Speck–Seifert relation, generalised Einstein relation and the linewidth of an overdamped Josephson junction

MODEL AND STATEMENT

A phase x moves in a smooth 2π-periodic potential U(x) under a constant force f:

v = dx/dt = b(x) + ξ(t),   b(x) = μ[f − U′(x)].   (1)

A prime denotes ∂/∂x. The mobility μ and the temperature T are positive constants. The noise ξ is Gaussian with zero mean and ⟨ξ(t)ξ(t₁)⟩ = 2Dδ(t − t₁), where D = μkT and k is Boltzmann's constant. Displacements are measured along the whole line. Densities refer to x modulo 2π, and ∫dx runs over one period.

The density obeys the Fokker–Planck equation

∂p/∂t = Lp = −(bp)′ + Dp″.   (2)

For D > 0 and smooth periodic b there is a unique normalised stationary density p_s > 0, and exp(Lt) makes periodic functions of zero integral decay exponentially. The stationary current j_s = bp_s − Dp_s′ is independent of x. The local mean velocity ν (Greek nu) is defined by

ν(x) = j_s/p_s(x) = b(x) − D(ln p_s)′.   (3)

Brackets denote stationary averages. The mean velocity is u = ⟨v⟩ = ∫bp_s dx = 2πj_s, which also equals ⟨ν⟩. We write δv = v − u and δν = ν − u, and ν(0) stands for ν(x(0)).

Now replace f by f + h(t). To first order in h, the mean velocity is

⟨v(t)⟩_h = u + μh(t) + ∫₀^∞ R(t₁)h(t − t₁) dt₁.   (4)

The instantaneous term μh is written separately, so R(t) is the delayed response, defined for t > 0. A constant h gives the differential mobility

du/df = μ + ∫₀^∞ R(t) dt.   (5)

The response R_A of a smooth periodic observable A(x) is defined in the same way, without an instantaneous term. Since ξ(t) has zero mean and is independent of the past, v(t) can be replaced by b(x(t)) in its mean and in its correlation with any earlier quantity. In particular R = R_b.

The two results to be derived are the Speck–Seifert relation

kT R(t) = ⟨v(t)[v(0) − ν(0)]⟩,   t > 0,   (6)

and the generalised Einstein relation

D_eff = kT du/df + K,   K = ∫₀^∞ ⟨δv(t) δν(0)⟩ dt.   (7)

Here D_eff is the limit of Var[x(t) − x(0)]/(2t) for t → ∞. In equilibrium j_s = 0, so ν and K vanish, and (6) and (7) reduce to the fluctuation–dissipation theorem and the Einstein relation.

ROUTE A: THE FOKKER–PLANCK OPERATOR

A1. Response. The perturbation adds −μh p′ to the right side of (2). To first order, a pulse of area η at time zero therefore changes the density by −μηp_s′. This change then evolves with exp(Lt). Using μkT = D,

kT R_A(t) = −D ∫ A exp(Lt) p_s′ dx.   (8)

A2. Correlation with an earlier velocity. Let G(x) be a smooth function with periodic derivative. Let P_ε(x|y) be the transition density on the line for a short time ε, and extend p_s periodically. Weight each arrival at x with the increment of G during the preceding interval ε. With y running over the line,

∫ [G(x) − G(y)] P_ε(x|y) p_s(y) dy = G exp(Lε)p_s − exp(Lε)(Gp_s) = −εL(Gp_s) + O(ε²),

because Lp_s = 0. For the same reason L(Gp_s) is periodic. By the Markov property this weighted density subsequently evolves with exp(Lt). Dividing by ε and letting ε → 0 gives, for t > 0,

⟨A(t) (dG/dt)(0)⟩ = −∫ A exp(Lt) L(Gp_s) dx.   (9)

Choose G = x. Then L(xp_s) = −(xj_s − Dp_s)′ = −j_s + Dp_s′, and

⟨A(t)v(0)⟩ = ∫ A exp(Lt)(j_s − Dp_s′) dx.   (10)

Since j_s = νp_s, the first term on the right is ⟨A(t)ν(0)⟩. By (8), the second is kT R_A(t). Taking A = b proves (6).

A3. Diffusion. Let Y = x(t) − x(0) − ut, with x(0) drawn from p_s. The variables x and Y receive the same noise. Their joint density therefore obeys (2) with ∂/∂x replaced by ∂/∂x + ∂/∂Y and with u∂/∂Y added to the operator. Let q(x,t) be the first moment of this density in Y. Multiplying the equation by Y or by Y²/2 and integrating by parts gives

∂q/∂t = Lq + (b − u)p_s − 2Dp_s′,   q(x,0) = 0,

½ d⟨Y²⟩/dt = D + ∫(b − u)q dx.

The source in the first equation equals −Dp_s′ + (j_s − up_s). Each of these two parts has zero integral, so q converges as t → ∞, and

D_eff = D + ∫₀^∞ dt ∫ (b − u) exp(Lt)[−Dp_s′ + (j_s − up_s)] dx.   (11)

By (8), the first part contributes kT∫₀^∞ R dt, which combines with D = μkT to give kT du/df by (5). The second part has j_s − up_s = p_s δν and contributes K. This proves (7).

A4. Entropy form. Define the stochastic entropy s = −k ln p_s(x; f), and let ṡ be its rate of change along a path. Differentiating Lp_s = 0 with respect to f gives L(∂p_s/∂f) = μp_s′. Insert G = ∂(ln p_s)/∂f in (9) and compare with (8):

R_A(t) = −(1/k) ⟨A(t) (∂ṡ/∂f)(0)⟩.   (12)

The f derivative is taken at a fixed path. Thus −(∂ṡ/∂f)/k and (v − ν)/kT have the same correlation with every later observable A. They are different functions of the path: for constant U the first vanishes, while the second is ξ/kT.

ROUTE B: THE WEIGHT OF A PATH

Divide time into steps ε and write (1) as

xₙ₊₁ = xₙ + εvₙ,   vₙ = b(xₙ) + μhₙ + ξₙ.

The ξₙ are independent Gaussian variables with zero mean and variance 2D/ε. With x₀ drawn from p_s, the probability density of a path is

W = p_s(x₀) ∏ₙ (4πDε)^(−1/2) exp(−εξₙ²/(4D)),   (13)

where ξₙ = (xₙ₊₁ − xₙ)/ε − b(xₙ) − μhₙ is read as a function of the path. Write Aₙ = A(xₙ), with n ≥ 1. The limit ε → 0 is taken at fixed t = nε.

B1. Vary the force. At a fixed path,

∂(ln W)/∂h₀ = εμξ₀/(2D) = εξ₀/(2kT).

The force h₀ acts for one step and is a pulse of area εh₀. Hence R_A is (1/ε)∂⟨Aₙ⟩/∂h₀ at h = 0, or

kT R_A(t) = ½⟨Aₙξ₀⟩.   (14)

B2. Vary the starting point. Set h = 0. Shifting all points of a path by 2π changes neither W nor Aₙ. We may therefore confine x₁ to one period and let x₀ run over the whole line. Because b is bounded, W vanishes as x₀ → ±∞ at fixed x₁. Because Aₙ does not contain x₀, the integral of Aₙ ∂W/∂x₀ over all paths is zero. With ∂ξ₀/∂x₀ = −1/ε − b′(x₀), this reads

⟨Aₙ [(ln p_s)′(x₀) + (1 + εb′(x₀)) ξ₀/(2D)]⟩ = 0.

The quantity εb′ξ₀ has a root mean square of order √ε, and A is bounded, so this term drops out as ε → 0. By (3), D(ln p_s)′ = b − ν, which leaves

⟨Aₙ [b(x₀) − ν(x₀)]⟩ = −½⟨Aₙξ₀⟩.   (15)

Now v₀ − ν(x₀) = ξ₀ + b(x₀) − ν(x₀). Equations (15) and (14) then give

⟨Aₙ [v₀ − ν(x₀)]⟩ = ⟨Aₙξ₀⟩ − ½⟨Aₙξ₀⟩ = kT R_A(t).

Taking A = b proves (6).

B3. Sum the steps. The displacement after N steps is ε times the sum of the vₙ. For a stationary sequence with summable correlations, its variance divided by 2Nε tends, as N → ∞, to

D_eff = (ε/2)⟨δv₀²⟩ + ε Σₙ ⟨δvₙ δv₀⟩,   (16)

with the sum over n ≥ 1. Since ⟨ξ₀²⟩ = 2D/ε, the first term tends to D = μkT, which is kT times the instantaneous response in (4). Since ⟨v − ν⟩ = 0, the relation just proved can be written

⟨δvₙ δv₀⟩ = kT R(nε) + ⟨δvₙ δν(x₀)⟩.

As ε → 0, the sum in (16) becomes kT∫₀^∞ R dt + K. Adding μkT and using (5) proves (7).

THE JUNCTION: LINEWIDTH AGAINST DIFFERENTIAL RESISTANCE

Take a junction without capacitance, with critical current I_c and shunt resistance R_N, biased by a constant current I. Its phase difference is x and its voltage is V = (ħ/2e)v, with e the elementary charge. The bias divides into the supercurrent I_c sin x, the resistor current V/R_N and a Johnson noise current with correlation (2kT/R_N)δ(t − t₁). This balance is (1) with

f = ħI/(2e),   U = −(ħI_c/(2e)) cos x,   μ = (2e/ħ)²R_N.

The drift is b = ω_c(a − sin x), where a = I/I_c and ω_c = 2eI_cR_N/ħ. The dimensionless noise strength is γ = D/ω_c = 2ekT/(ħI_c). With the differential resistance R_d = d⟨V⟩/dI, define r = R_d/R_N, so that du/df = μr.

A signal exp(iθ) whose phase is a Brownian motion with drift u and diffusion coefficient D_eff has the correlation exp(iut − D_eff|t|). Its spectrum is a Lorentzian with full width at half maximum 2D_eff in angular frequency. We accordingly define the phase-diffusion linewidth, in ordinary frequency, as Γ = D_eff/π. Equation (7) becomes

Γ = Γ₀(r + K/D),   Γ₀ = D/π = (2e/ħ)² kT R_N/π.   (17)

To evaluate K, let χ(x) be the integral over t > 0 of the mean of b(x(t)) − u for paths that start at x. It is periodic, and the backward Kolmogorov equation gives bχ′ + Dχ″ = u − b. For w = 1 + χ′ this is

Dw′ + bw = u.   (18)

Equations (5) and (8) give r = 1 − ∫χp_s′ dx = ⟨w⟩. The definition of K gives

K = ∫χ(j_s − up_s) dx = ∫χ[(b − u)p_s − Dp_s′] dx.

Multiply the equation for χ by χp_s, substitute bp_s = j_s + Dp_s′ and integrate by parts. The term j_sχχ′ integrates to zero, leaving ∫χ(b − u)p_s dx = D⟨χ′²⟩. Hence K = D⟨χ′² + χ′⟩ = D(⟨w²⟩ − r), and

Γ = Γ₀⟨w²⟩ = Γ₀(r² + Var w) ≥ Γ₀r².   (19)

Whenever R_d > R_N, it follows that K > 0, and the linewidth exceeds the value Γ₀r that the equilibrium Einstein relation would give.

For I > I_c the drift is positive everywhere. To leading order in γ at fixed a > 1, equations (3) and (18) give p_s = u/(2πb) and w = u/b. Normalisation fixes u = ω_c√(a² − 1). The averages are

r = (u²/2π)∫b⁻² dx = a/√(a² − 1),

⟨w²⟩ = (u³/2π)∫b⁻³ dx = (a² + ½)/(a² − 1) = (3r² − 1)/2.

The weak-noise linewidth is therefore

Γ_w = (kT/π)(2e/ħ)² (R_d²/R_N) [1 + I_c²/(2I²)],   (20)

with R_d taken at the same order. It is quadratic in the differential resistance and diverges as I approaches I_c from above.

For a finite noise strength, take a model junction with assumed parameters I_c = 10 μA and R_N = 1 Ω at T = 4 K. Then γ = 0.0168 and Γ₀ = 162 MHz. The table follows from solving j_s = bp_s − Dp_s′ and (18) in Fourier series up to harmonic 20, with r = ⟨w⟩, K = ∫χ(j_s − up_s) dx and Γ from (17).

I/I_c | u/2π (GHz) | R_d/R_N | K/D | Γ (MHz) | Γ_w (MHz)
1.0 | 0.985 | 2.91 | 10.0 | 2100 | diverges
1.1 | 2.25 | 2.25 | 4.83 | 1150 | 1320
1.2 | 3.22 | 1.79 | 2.51 | 698 | 716
1.5 | 5.41 | 1.34 | 0.856 | 356 | 357
2.0 | 8.38 | 1.15 | 0.345 | 243 | 243

At I = I_c the model's linewidth is finite, and K is the larger of the two terms in (7). There Γ is 4.45 times Γ₀r and 1.53 times the lower bound in (19).

The weak-noise linewidth Γ₀(3r² − 1)/2, plotted against r for Γ₀ = 162 MHz, meets the bound Γ₀r² and the Einstein value Γ₀r at r = 1 and rises ever further above both as r grows. The points are the tabulated linewidths Γ for γ = 0.0168, each placed at its own finite-noise value of r. They stay close to the weak-noise curve even at I = I_c, the rightmost point, where Γ exceeds it by about 6%.

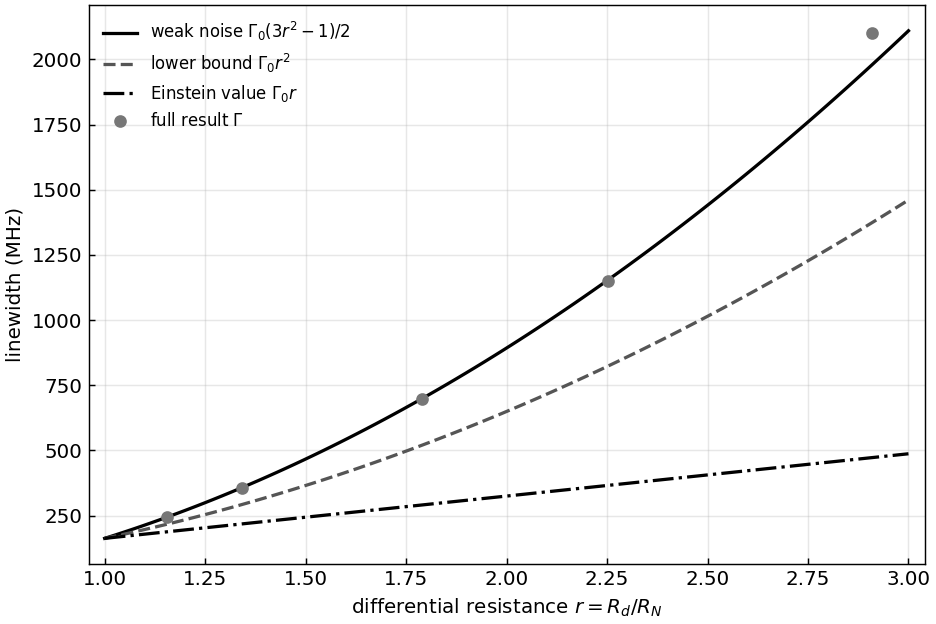

WHAT EACH ROUTE ASSUMES

Both routes assume the overdamped dynamics (1), with constant mobility, a smooth periodic potential and additive Gaussian white noise. Both work to first order in h and at t > 0, with equal times treated separately. Neither uses detailed balance, so f is arbitrary. Temperature enters through D = μkT; for any other noise strength, both give (6) and (7) with D/μ in place of kT.

Route A uses the Markov property to propagate perturbed and weighted densities with the same operator exp(Lt). It uses stationarity, Lp_s = 0, in (8) and (9), and exponential relaxation for the convergence of (11). The entropy form (12) also requires p_s to be differentiable in f. No probability is assigned to a whole path.

Route B uses the explicit Gaussian weight (13) and a smooth positive initial density. It assumes that the discrete averages, their derivative with respect to h₀ and the sum (16) converge to their continuous-time counterparts as ε → 0. It uses no evolution operator. Steps B1 and B2 do not use stationarity: for any smooth positive periodic initial density p₀, relation (6) holds for a pulse at time zero with ν = b − D(ln p₀)′. Stationarity and summable correlations enter in B3, to obtain (7).

The junction formulas add zero capacitance, a sinusoidal current–phase relation, constant current bias and classical Johnson noise. Reading Γ as the width of a spectral line adds the premise of a Brownian signal phase, and (20) adds the limit γ → 0 at fixed I > I_c.